Margin comments on the Thomas–Fermi accumulation layer

The passage annotated: "With negligible bulk density, a parabolic-band accumulation layer has n(z) = n_s (1 + z/z0)⁻⁶ and sheet density N_0 = [4ε(2m)^(3/2) E_s^(5/2) / (15π²ħ³e²)]^(1/2)."

1. At "accumulation layer": what the symbols mean

The crystal fills z > 0. E(z) is the Fermi level minus the conduction-band edge, E_s = E(0), e > 0 is the elementary charge, and ε = ε_r ε0 is uniform. The band has one isotropic valley of mass m and two spins. At zero temperature the local density is

n = K E^(3/2), K = (2m)^(3/2)/(3π²ħ³).

The electrons lower their own band edge's depth through Poisson's equation,

E″ = A E^(3/2), A = e²K/ε.

Negligible bulk density means E → 0 and E′ → 0 deep inside. The bulk band edge then lies at the Fermi level, so E_s equals the band bending.

2. At "has n(z)": the two integrations

Multiply by E′ and integrate from the bulk outwards: E′² = (4/5) A E^(5/2). The layer decays inwards, so E′ = −[(4/5) A]^(1/2) E^(5/4). Separating variables gives

E = E_s (1 + z/z0)⁻⁴, z0 = (20/A)^(1/2) E_s^(−1/4).

The power 3/2 of this is the sixth-power density, with n_s = K E_s^(3/2). Gauss's law gives N_0 = ε|E′(0)|/e², which is the quoted formula. Integrating the density gives the same number as N_0 = n_s z0/5.

3. At "sheet density": numbers for an SnO2 surface

Take the (001) face, so that the field points along c, with ε_r = 9.58 (static, parallel to c; compiled value, Wang 2024), a bending of 0.3 eV and an assumed mass m = 0.3 m_e. The model layer has

n_s = 1.23 × 10²⁰ cm⁻³
z0 = 5.09 nm
N_0 = 1.25 × 10¹³ cm⁻².

The mass is assumed, so these are values of the model. Comment 8 shows that the first-order hard-wall correction to N_0 is more than half of N_0.

4. At the exponents: dimensional analysis before any integral

The equation for E contains A, and its boundary condition contains E_s. A has the dimension energy^(−1/2) length⁻². The one length these two can form is A^(−1/2) E_s^(−1/4), which fixes z0 up to a number. Gauss's law then gives N_0 ∝ (ε/e²) E_s/z0, hence

N_0 ∝ ε^(1/2) m^(3/4) E_s^(5/4)
z0 ∝ ε^(1/2) m^(−3/4) E_s^(−1/4).

Doubling the bending multiplies N_0 by 2.38 and z0 by 0.841. The integrations supply the numerical factors.

Quantum mechanics adds a second length. Define a* = 4πεħ²/(me²), E* = ħ²/(ma*²) and η = E_s/E*. With k_s = (2mE_s)^(1/2)/ħ,

N_0 a*² = 2^(3/4) (15π³)^(−1/2) η^(5/4)
k_s z0 = 2^(−1/4) (15π)^(1/2) η^(1/4).

Since η ∝ E_s ε²/m, large bending, large permittivity and small mass all lead to the same regime, k_s z0 ≫ 1. Here E* = 88.9 meV, η = 3.37 and k_s z0 = 7.82.

5. At "(1 + z/z0)⁻⁶": small and large depth

Near the surface n = n_s (1 − 6z/z0 + …). Far inside, n = n_s (z0/z)⁶ (1 − 6z0/z + …). The leading far term equals n_s at z = z0, which marks the crossover.

The far term has lost the surface value: E_s z0⁴ = (20/A)², so

n → K (20/A)³ / z⁶.

A stronger bending adds its electrons near the surface and leaves this leading tail unchanged. The fraction of the charge beyond z is (1 + z/z0)⁻⁵. Half the charge lies within z0(2^(1/5) − 1) = 0.757 nm, and the mean depth is z0/4 = 1.27 nm.

The local density also needs a wavelength that changes slowly. With k_F the local Fermi wave number, d(1/k_F)/dz = 2(1 + z/z0)/(k_s z0). This slope grows with depth and reaches one at z = z0(k_s z0/2 − 1) = 14.8 nm. The tail law therefore presupposes z0 ≪ z ≪ k_s z0²/2.

6. At "negligible bulk density": negligible against what?

Let uniform ionised donors of density N_b balance a degenerate bulk with Fermi energy E_b = (N_b/K)^(2/3), still at zero temperature. Hold the bending V_s = E_s − E_b fixed, let r = E_b/V_s, and let N_0 be evaluated with V_s in place of E_s. The equation becomes E″ = A(E^(3/2) − E_b^(3/2)), and its first integral gives the excess sheet density

N_s/N_0 = [(1 + r)^(5/2) − r^(5/2) − (5/2) r^(3/2)]^(1/2).

Small r: N_s/N_0 = 1 + (5/4) r − (5/4) r^(3/2) + …
Large r: N_s/N_0 = (15/8)^(1/2) r^(1/4) [1 + 1/(12r) + …].

The second line is linear screening: V = E − E_b decays as exp(−z/λ) with λ = [(2/3)/(A E_b^(1/2))]^(1/2), and N_s = εV_s/(e²λ) is proportional to V_s. The leading terms meet at r = (8/15)². For V_s = 0.3 eV this is a bulk density of 1.86 × 10¹⁹ cm⁻³.

With an assumed N_b = 10¹⁸ cm⁻³, E_b is 12.2 meV and N_s/N_0 = 1.041. The undoped profile falls to E_b at z = z0[(V_s/E_b)^(1/4) − 1] = 6.25 nm, with z0 also evaluated at V_s. This depth marks where the power law gives way to the exponential.

7. At the missing temperature and the word "parabolic"

Temperature. Keep E_s fixed and let N_b → 0 at fixed T. The bulk edge now rises above the Fermi level, so the bending exceeds E_s. It grows as kT ln(1/N_b), and the donor term N_b times the bending still vanishes. What remains is N_s² = (2ε/e²) ∫ n dE, taken from −∞ to E_s. With x = E_s/(kT) and Fermi–Dirac integrals F_j normalised by 1/Γ(j+1),

N_s/N_0 = [Γ(7/2) F_(3/2)(x) / x^(5/2)]^(1/2).

Low T: the Sommerfeld expansion gives 1 + (5π²/16)(kT/E_s)² + …
High T: [Γ(7/2) F_(3/2)(0)]^(1/2) x^(−5/4) [1 + x F_(1/2)(0)/(2F_(3/2)(0)) + …].

The high-temperature sheet density grows as T^(5/4). The leading terms meet at kT/E_s = [Γ(7/2) F_(3/2)(0)]^(−2/5) = 0.655. At 300 K the ratio kT/E_s is 0.0862 and N_s/N_0 = 1.023.

Band shape. Replace the parabola by ħ²k²/(2m) = E(1 + αE), at zero temperature and zero bulk density, and let β = αE_s. Then

(N_s/N_0)² = (5/2) ∫ u^(3/2) (1 + βu)^(3/2) du, u from 0 to 1.

Small β: N_s/N_0 = 1 + (15/28) β + …
Large β: N_s/N_0 = (5/8)^(1/2) β^(3/4) (1 + 1/β + …).

At large β the sheet density grows as E_s², and n falls as the inverse cube of a shifted depth while αE ≫ 1. Deeper in, αE drops below one and the sixth power returns. The leading terms meet at β = (8/5)^(2/3). An assumed α = 0.5 eV⁻¹ gives β = 0.150 and N_s/N_0 = 1.079, with the crossover at E_s = 2.74 eV.

At equal values of their parameters, which raises the sheet density most: bulk doping, temperature or band shape? The plot shows N_s/N_0 against E_b/V_s, kT/E_s and αE_s, with each departure taken alone and with V_s held fixed for the doping and E_s for the other two. Doping has the largest effect while the parameters are small, but the thermal curve, which starts flattest, overtakes both others and ends highest.

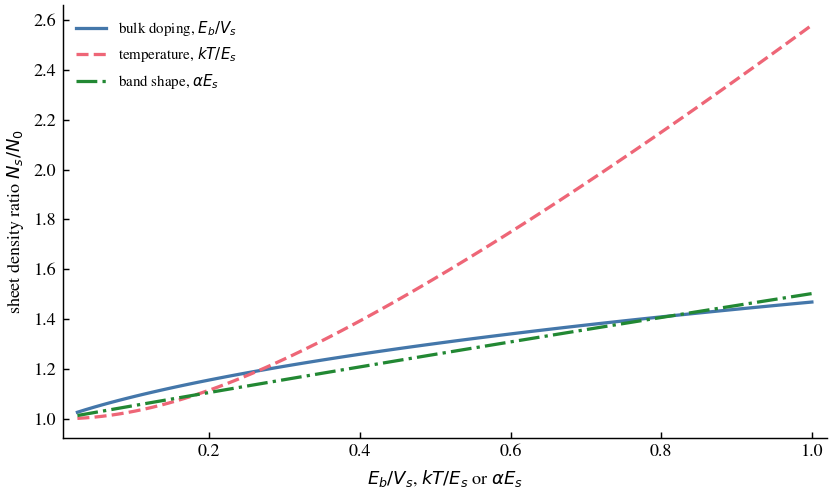

8. At "Thomas–Fermi": the leading correction at large η

Let the wave functions vanish at z = 0 and let the electrons move in their mean electrostatic potential. First count the electrons a wall removes from a uniform gas. Between two walls a distance L apart, the levels k_j = jπ/L hold (k_F² − k_j²)/(2π) electrons per area each. With k_F = Jπ/L the sum is

πJ³/(3L²) − πJ²/(4L²) − πJ/(12L²).

The first term is the bulk density times L. The second is a loss of k_F²/(8π) per wall, equivalent to an empty layer of thickness δ = 3π/(8k_F).

Now set k_F = k_s and choose a depth z_m with 1/k_s ≪ z_m ≪ z0. From z_m to depths of the order of the limit z0(k_s z0/2 − 1) of comment 5 the local law holds. The charge beyond that limit is of order N_0(k_s z0/2)⁻⁵ and does not enter at first order in 1/(k_s z0). To first order, N_0(1 − 5z_m/z0) electrons therefore lie beyond z_m. Between the wall and z_m lie n_s(z_m − δ) = 5(z_m − δ)N_0/z0. In the sum z_m cancels:

N_s = N_0 [1 − 15π/(8k_s z0) + …].

The correction falls as η^(−1/4). In the present model its first-order term is 0.753 of N_0. This term is more than half of N_0, and the N_0 of comment 3 is the value of the local law without it.

9. At the same word: the opposite regime, small η

Put all electrons in one subband with the trial function ψ = (b³/2)^(1/2) z exp(−bz/2). Its kinetic energy is ħ²b²/(8m), and its mean potential energy above the surface band edge is (33/16) e²N_s/(εb). Minimising the energy per electron, in which the electrostatic part counts half, gives b³ = 33me²N_s/(8εħ²). The subband then lies 5ħ²b²/(8m) above the surface edge, and filling it adds πħ²N_s/m. With y = ba*,

η = 5y²/8 + 2y³/33, N_s a*² = 2y³/(33π).

For small η this becomes

N_s a*² = [2/(33π)] (8η/5)^(3/2) [1 − (1/11)(8/5)^(3/2) η^(1/2) + …].

So N_s ∝ ε m^(1/2) E_s^(3/2) replaces the law of comment 4. The numerical coefficients belong to the trial function.

An empty bulk requires the Fermi level to lie no higher than the bulk edge, which is 8y²/11 above the surface edge in units of E*. This holds for y ≤ 27/16, or η ≤ 2.07. The leading terms of the small- and large-η laws meet at η = 15.9, which is E_s = 1.42 eV here. The model surface, with η = 3.37, lies between these two marks: it belongs to the crossover.